# The energy window of two-level charge pumping: limits and scaling

## Problem

The gate of an n-channel transistor of area $A$ is driven at frequency $f$ by trapezoidal pulses of amplitude $V_A$, full rise time $t_r$ and full fall time $t_f$. The pumped substrate current is

$$I_{cp}=qAfD_{it}\,\Delta E,\qquad \Delta E=\int_{\rm gap}N(E)\,dE. \tag{1}$$

Here $q$ is the elementary charge, $D_{it}$ the number of interface traps per area and energy, and $N(E)$ the net number of holes that a trap at energy $E$ takes from the substrate per cycle. Find the window $\Delta E$, its limiting forms and its crossovers, and evaluate them for the data below.

**Premises.**

1. The traps are independent and lie within the band gap $E_g$. Their density, the capture cross-sections $\sigma_n,\sigma_p$ and the common thermal velocity $v_{th}$ do not depend on energy.
2. Electrons and holes are emitted at the Shockley–Read–Hall rates $e_n=\sigma_nv_{th}n_ie^{(E-E_i)/kT}$ and $e_p=\sigma_pv_{th}n_ie^{-(E-E_i)/kT}$. The intrinsic density and level obey $n_i=N_ce^{-(E_c-E_i)/kT}=N_ve^{-(E_i-E_v)/kT}$, with band edges $E_c,E_v$ and effective densities of states $N_c,N_v$.
3. Above the threshold voltage $V_T$, electron capture fills every trap. Below the flat-band voltage $V_{FB}$, hole capture empties every trap.
4. Between these voltages nothing is captured. Emitted electrons go to source and drain, emitted holes to the substrate.
5. The edges are linear, and the pulse spans the interval $\Delta V=|V_T-V_{FB}|$, which the trap charge does not alter. The emission times on the falling and rising edges are therefore $t_e=t_f\Delta V/V_A$ and $t_h=t_r\Delta V/V_A$.

**Given data.** $t_r=t_f$ = 10 ns, equivalent oxide thickness $t_{ox}$ = 1.5 nm, $V_A$ = 2 V, $f$ = 1 MHz, $A$ = 10⁻⁷ cm², $T$ = 300 K.

**Assumed parameters.** A silicon-like model has $E_g$ = 1.1 eV, $N_c=N_v$ = 2 × 10¹⁹ cm⁻³, $v_{th}$ = 10⁷ cm/s, $\sigma_n=\sigma_p$ = 10⁻¹⁶ cm², $D_{it}$ = 10¹¹ cm⁻² eV⁻¹, acceptor density $N_A$ = 10¹⁸ cm⁻³ and relative permittivity $\kappa_s$ = 12. The equivalent thickness refers to an assumed relative permittivity $\kappa_{ox}$ = 3.9. All numerical results belong to this model.

## Solution

### (a) Dimensional analysis

In (1), $qAfD_{it}$ is a current per unit energy. The trap energy enters the rates in units of $kT$, so $\Delta E$ is $kT$ times a pure number. A cross-section times a velocity times a density is a rate. Define

$$\nu=v_{th}n_i\sqrt{\sigma_n\sigma_p},\qquad y=\frac{E-E_i}{kT}+\frac12\ln\frac{\sigma_n}{\sigma_p},$$

so that $e_n=\nu e^{y}$ and $e_p=\nu e^{-y}$. Multiplying the emission times by the rates at $y=0$ and at the band edges gives four groups:

$$x_e=\nu t_e,\quad x_h=\nu t_h,\quad z_c=\sigma_nv_{th}N_ct_e,\quad z_v=\sigma_pv_{th}N_vt_h.$$

The gap extends from $-y_v$ to $y_c$, where

$$y_c=\ln\frac{z_c}{x_e},\qquad y_v=\ln\frac{z_v}{x_h},\qquad y_c+y_v=\frac{E_g}{kT}. \tag{2}$$

These groups fix both the kinetics and the limits of integration, and hence $\Delta E/kT$. Multiplying both cross-sections by a factor and dividing both edge times by it leaves the window unchanged.

### (b) Yield of one trap

Put $s=e_n+e_p$, $a=e_n/s$ and $b=e_p/s$, so that $a+b=1$. During emission the occupancy $\theta$ obeys $\dot\theta=-e_n\theta+e_p(1-\theta)$, and holes leave at the rate $sb(1-\theta)$.

- The falling edge starts from $\theta=1$, so $1-\theta=a(1-e^{-st})$. It releases $ab\,[st_e-(1-e^{-st_e})]$ holes.
- Below flat band the trap captures $\theta(t_e)=1-a(1-e^{-st_e})$ holes.
- The rising edge starts from $\theta=0$, so $1-\theta=a+be^{-st}$. It releases $ab\,st_h+b^2(1-e^{-st_h})$ holes.

Subtracting the released holes from the captured ones and using $1-a^2-b^2=2ab$ gives

$$N=2ab+a^2e^{-st_e}+b^2e^{-st_h}-ab\,s\,(t_e+t_h). \tag{3}$$

### (c) Small and large $x$

First integrate (3) over all $y$; part (d) removes what lies outside the gap. With $s=2\nu\cosh y$ and $ab=\tfrac14\operatorname{sech}^2y$, one has $\int2ab\,dy=1$ and $\int ab\,s\,dy=\pi\nu/2$. Both $a^2$ and $b^2$ have the even part $\tfrac12-\tfrac14\operatorname{sech}^2y$. Therefore $\Delta E/kT=G(x_e)+G(x_h)$, with

$$G(x)=\frac12-\frac{\pi x}{2}+K_0(2x)-\frac12B(x),\qquad B(x)=\int_0^\infty\frac{e^{-2x\cosh y}}{\cosh^2y}\,dy. \tag{4}$$

Here $K_0(2x)=\int_0^\infty e^{-2x\cosh y}dy$ is the modified Bessel function.

**Small $x$.** Write $\ell=\ln x+\gamma$, with $\gamma$ Euler's constant. The Bessel series is $K_0(2x)=-\ell+x^2(1-\ell)+O(x^4\ell)$. From $B(0)=1$, $B'(0)=-\pi$ and $B''=4K_0(2x)$ follows $B=1-\pi x+x^2(3-2\ell)+O(x^4\ell)$. The terms in $x$ and $x^2\ell$ cancel in (4), leaving

$$G=-\ln x-\gamma-\tfrac12x^2+O(x^4\ln x).$$

This gives the **logarithmic law** with its leading correction:

$$\Delta E=\Delta E_0-2\gamma kT-\tfrac12kT\,(x_e^2+x_h^2)+\dots \tag{5}$$

$$\Delta E_0=-2kT\ln\!\left[v_{th}n_i\sqrt{\sigma_n\sigma_pt_rt_f}\;\frac{|V_T-V_{FB}|}{V_A}\right]. \tag{6}$$

The quantity $\Delta E_0=-kT\ln(x_ex_h)$ is the distance between the levels at which $e_nt_e=1$ and $e_pt_h=1$. The survival probabilities $e^{-e_nt_e}$ and $e^{-e_pt_h}$ are rounded steps, and each moves its boundary inward by $\gamma kT$. Equating a given window to $\Delta E_0$ alone thus overstates $\sqrt{\sigma_n\sigma_p}$ by the factor $e^\gamma$ = 1.78.

**Large $x$.** Laplace's method at $y=0$, where the weight $\tfrac12-\tfrac14\operatorname{sech}^2y$ equals $\tfrac14$, gives

$$G\simeq\frac12-\frac{\pi x}{2}+\frac14\sqrt{\frac{\pi}{x}}\;e^{-2x}.$$

The window is now negative. Its linear term comes from steady pair generation at the rate $e_ne_p/s$ per trap. In (1) it is a reverse current of magnitude $\tfrac{\pi}{2}qAD_{it}kT\nu$, flowing for the fraction $f(t_e+t_h)$ of the time.

**Slow crossover.** The weight is positive, so $G$ falls monotonically and has a single zero. Solving (4) numerically puts it at $x_0$ = 0.500. For equal edges the current changes sign there.

### (d) Small and large $z$

Take $e^{-y_c}\ll1$ and $e^{-y_v}\ll1$. For $y>y_c$, equation (3) reduces to $N=\exp(-x_ee^y)$, up to terms of order $e^{-2y}$ and $(x_e+x_h)e^{-y}$. The substitution $w=x_ee^y$ turns the integral over this region into $E_1(z_c)=\int_{z_c}^\infty e^{-w}dw/w$. Treating the valence side likewise gives

$$\frac{\Delta E}{kT}=G(x_e)+G(x_h)-E_1(z_c)-E_1(z_v). \tag{7}$$

**Large $z$.** Integration by parts gives $E_1(z)\simeq(e^{-z}/z)(1-1/z)$. Each band edge lowers the window by about $kTe^{-z}/z$, so the logarithmic law requires $x\ll1\ll z$ on both edges.

**Small $z$.** For $x_e,x_h\ll1$, equations (2) and (7) combine to

$$\Delta E=E_g-kT\,[\operatorname{Ein}(z_c)+\operatorname{Ein}(z_v)], \tag{8}$$

$$\operatorname{Ein}(z)=\ln z+\gamma+E_1(z)=\int_0^z\frac{1-e^{-w}}{w}\,dw=z-\frac{z^2}{4}+\dots$$

The window saturates at $E_g$, with a deficit linear in the edge times.

**Fast crossover.** The large-$z$ asymptote $\ln z+\gamma$ vanishes at $z=e^{-\gamma}$. With both groups at this value, the logarithmic law would give the whole gap.

### (e) Numbers for the stack

Assume fully ionised acceptors and the depletion approximation. Define threshold by the band bending $\psi=(2kT/q)\ln(N_A/n_i)$. The depletion width is then $W=\sqrt{2\kappa_s\varepsilon_0\psi/(qN_A)}$, and with $C_{ox}=\kappa_{ox}\varepsilon_0/t_{ox}$,

$$\Delta V=\psi+\frac{qN_AW}{C_{ox}}=\psi\left(1+\frac{t_{ox}}{t_*}\right),\qquad t_*=\frac{\kappa_{ox}W}{2\kappa_s}. \tag{9}$$

The data give $n_i$ = 1.15 × 10¹⁰ cm⁻³, $\psi$ = 0.945 V, $W$ = 35.4 nm and $t_*$ = 5.75 nm. Hence $\Delta V$ = 1.19 V and $t_e=t_h$ = 5.96 ns. With $\nu$ = 11.5 s⁻¹, the groups are $x_e=x_h=x$ = 6.86 × 10⁻⁸ and $z_c=z_v=z$ = 119, so the setting lies in the logarithmic regime.

Equation (6) gives $\Delta E_0$ = 0.853 eV. Subtracting $2\gamma kT$ = 29.8 meV yields

**$\Delta E$ = 0.823 eV and $I_{cp}$ = 1.32 nA.**

This window agrees with the direct integral of (3) over the gap to better than one part in a million. Lengthening both edges tenfold narrows it by $2kT\ln10$ = 119 meV.

The table varies the edge time, with a period long enough to contain both edges.

| $t_r=t_f$ (s) | $x$ | $z$ | $\Delta E_0$ (eV) | $\Delta E$ from (7) (eV) |
|---|---|---|---|---|
| 10⁻¹¹ | 6.86 × 10⁻¹¹ | 0.119 | 1.21 | 1.09 |
| 10⁻¹⁰ | 6.86 × 10⁻¹⁰ | 1.19 | 1.09 | 1.05 |
| 1.00 × 10⁻⁸ | 6.86 × 10⁻⁸ | 119 | 0.853 | 0.823 |
| 10⁻⁴ | 6.86 × 10⁻⁴ | 1.19 × 10⁶ | 0.377 | 0.347 |
| 0.1 | 0.686 | 1.19 × 10⁹ | 0.0195 | −0.0214 |

In the first row $\Delta E_0$ exceeds the gap, and in the last it has the wrong sign.

The window $\Delta E$ from (7) is plotted against the common edge time together with the logarithmic law $\Delta E_0-2\gamma kT$, for the given stack at $T$ = 300 K and $V_A$ = 2 V. Between the two crossovers the curves coincide and fall by 119 meV per decade. Near 47.1 ps the full result bends over to saturate at $E_g$, and beyond 72.8 ms it is negative and drops far below the logarithmic law as pair generation takes over.

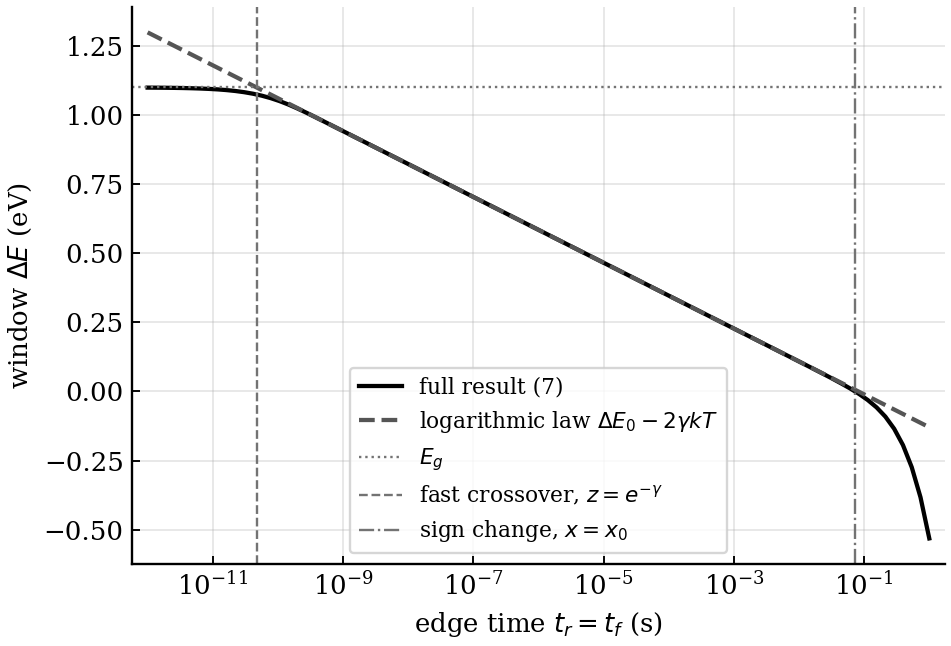

### (f) Scaling with each parameter

Premises 1 to 5 are retained, and one parameter is varied at a time.

**Edge time and cross-section.** Both $x$ and $z$ are proportional to the common edge time and to the common cross-section. The fast crossover lies at an edge time of 47.1 ps and the sign change at 72.8 ms. Since $x/z=e^{-E_g/2kT}$, these times have the ratio $x_0e^{\gamma}e^{E_g/2kT}$, which spans 9.2 decades. At the given edge time the same crossovers lie at cross-sections of 4.71 × 10⁻¹⁹ cm² and 7.28 × 10⁻¹⁰ cm².

**Amplitude.** Premise 5 requires $V_A\ge\Delta V$. Above this minimum the window gains $2kT\ln(V_A/\Delta V)$, which starts as $2kT(V_A/\Delta V-1)$ and amounts to 26.8 meV here. The fast crossover would require $V_A$ = 424 V. If the slopes $V_A/t_r$ and $V_A/t_f$ are held fixed instead of the edge times, the amplitude drops out.

**Thickness.** By (6) and (9), the stack narrows the window by $2kT\ln(1+r)$ relative to $t_{ox}\to0$, where $r=t_{ox}/t_*$. The limits are

$$\ln(1+r)\simeq r-\tfrac12r^2\quad(r\ll1),\qquad \ln(1+r)\simeq\ln r+\frac1r\quad(r\gg1).$$

The crossover is $t_{ox}=t_*$. The given stack has $r$ = 0.261 and lies on the thin side, so further thinning can gain at most 12.0 meV. On the thick side, premise 5 ends at $t_{ox}=t_*(V_A/\psi-1)$ = 6.42 nm.

**Temperature.** Hold $E_g$, the cross-sections and the emission times fixed, and assume $v_{th}\propto T^{1/2}$ and $N_c,N_v\propto T^{3/2}$. Then $z\propto T^2$. At low temperature (8) gives $E_g-\Delta E\simeq2kTz(1-z/4)$, whose leading term scales as $T^3$. The fast crossover lies at 20.6 K. In the logarithmic regime

$$\frac{d\Delta E}{dT}=-2k\,(\ln z+\gamma+2),$$

which is −1.27 meV/K at the given temperature. The window closes when $ze^{-E_g/2kT}=x_0$, at 846 K, and generation dominates above that.

### (g) Relaxing the premises

**Trap density.** The trap charge per area changes by at most $qD_{it}E_g$ during an edge. It becomes more positive as the gate voltage falls and more negative as it rises, so it widens the swept interval by at most $qD_{it}E_g/C_{ox}$. In the logarithmic regime the window then shrinks by at most

$$2kT\ln\!\left(1+\frac{D_{it}}{D_*}\right),\qquad D_*=\frac{C_{ox}\Delta V}{qE_g}.$$

This bound is linear in $D_{it}$ well below $D_*$ = 1.56 × 10¹³ cm⁻² eV⁻¹ . It presumes that the pulse still spans the widened interval, which the given amplitude allows for $D_{it}\le D_*(V_A/\Delta V-1)$ = 1.06 × 10¹³ cm⁻² eV⁻¹. At the assumed trap density the bound is 0.33 meV.

**High frequency.** Let the gate spend equal times $t_c=(1/f-t_e-t_h)/2$ above threshold and below flat band. Assume a constant capture time $\tau_c$ = 0.1 ns for both carriers, and put $\alpha=t_c/\tau_c$. For a trap whose emission is neglected, the periodic high and low occupancies obey $\theta_H=1-(1-\theta_L)e^{-\alpha}$ and $\theta_L=\theta_He^{-\alpha}$. Its yield is

$$\theta_H-\theta_L=\tanh\frac{\alpha}{2}\simeq\begin{cases}\alpha/2-\alpha^3/24,&\alpha\ll1,\\ 1-2e^{-\alpha},&\alpha\gg1.\end{cases}$$

The leading terms cross at $\alpha=2$. The edges restrict the frequency to $f\le1/(t_r+t_f)$ = 50 MHz, where $\alpha$ is still 40.4. Such a trap therefore stays in the saturated regime at every allowed frequency.

**Channel length.** Premise 4 requires the channel electrons to leave. Model their removal as diffusion along a channel of length $L$ with absorbing ends, with an assumed diffusivity $D_n$ = 5 cm²/s. Expanding a uniform initial density in sine modes gives the fraction left after $t_e$:

$$\frac{8}{\pi^2}\sum_{m\ \rm odd}\frac{e^{-m^2L_*^2/L^2}}{m^2},\qquad L_*=\pi\sqrt{D_nt_e}.$$

For $L\ll L_*$ it is $(8/\pi^2)e^{-L_*^2/L^2}$, and for $L\gg L_*$ it tends to one. With the given edges, premise 4 thus requires a channel short compared with $L_*$ = 5.42 µm.

**Low frequency.** Let leakage through the stack add an assumed, frequency-independent current density $J_L$ = 10⁻³ A/cm² to the substrate current. Then

$$I_{\rm sub}=I_{cp}\left(1+\frac{f_L}{f}\right),\qquad f_L=\frac{J_L}{qD_{it}\Delta E}.$$

Leakage dominates below $f_L$ = 75.8 kHz and adds 7.6 % at the given frequency. At fixed edges and voltage levels $\Delta E$ is independent of $f$, so the difference between two frequencies removes the leakage:

$$I_{\rm sub}(f_2)-I_{\rm sub}(f_1)=qAD_{it}\,\Delta E\,(f_2-f_1).$$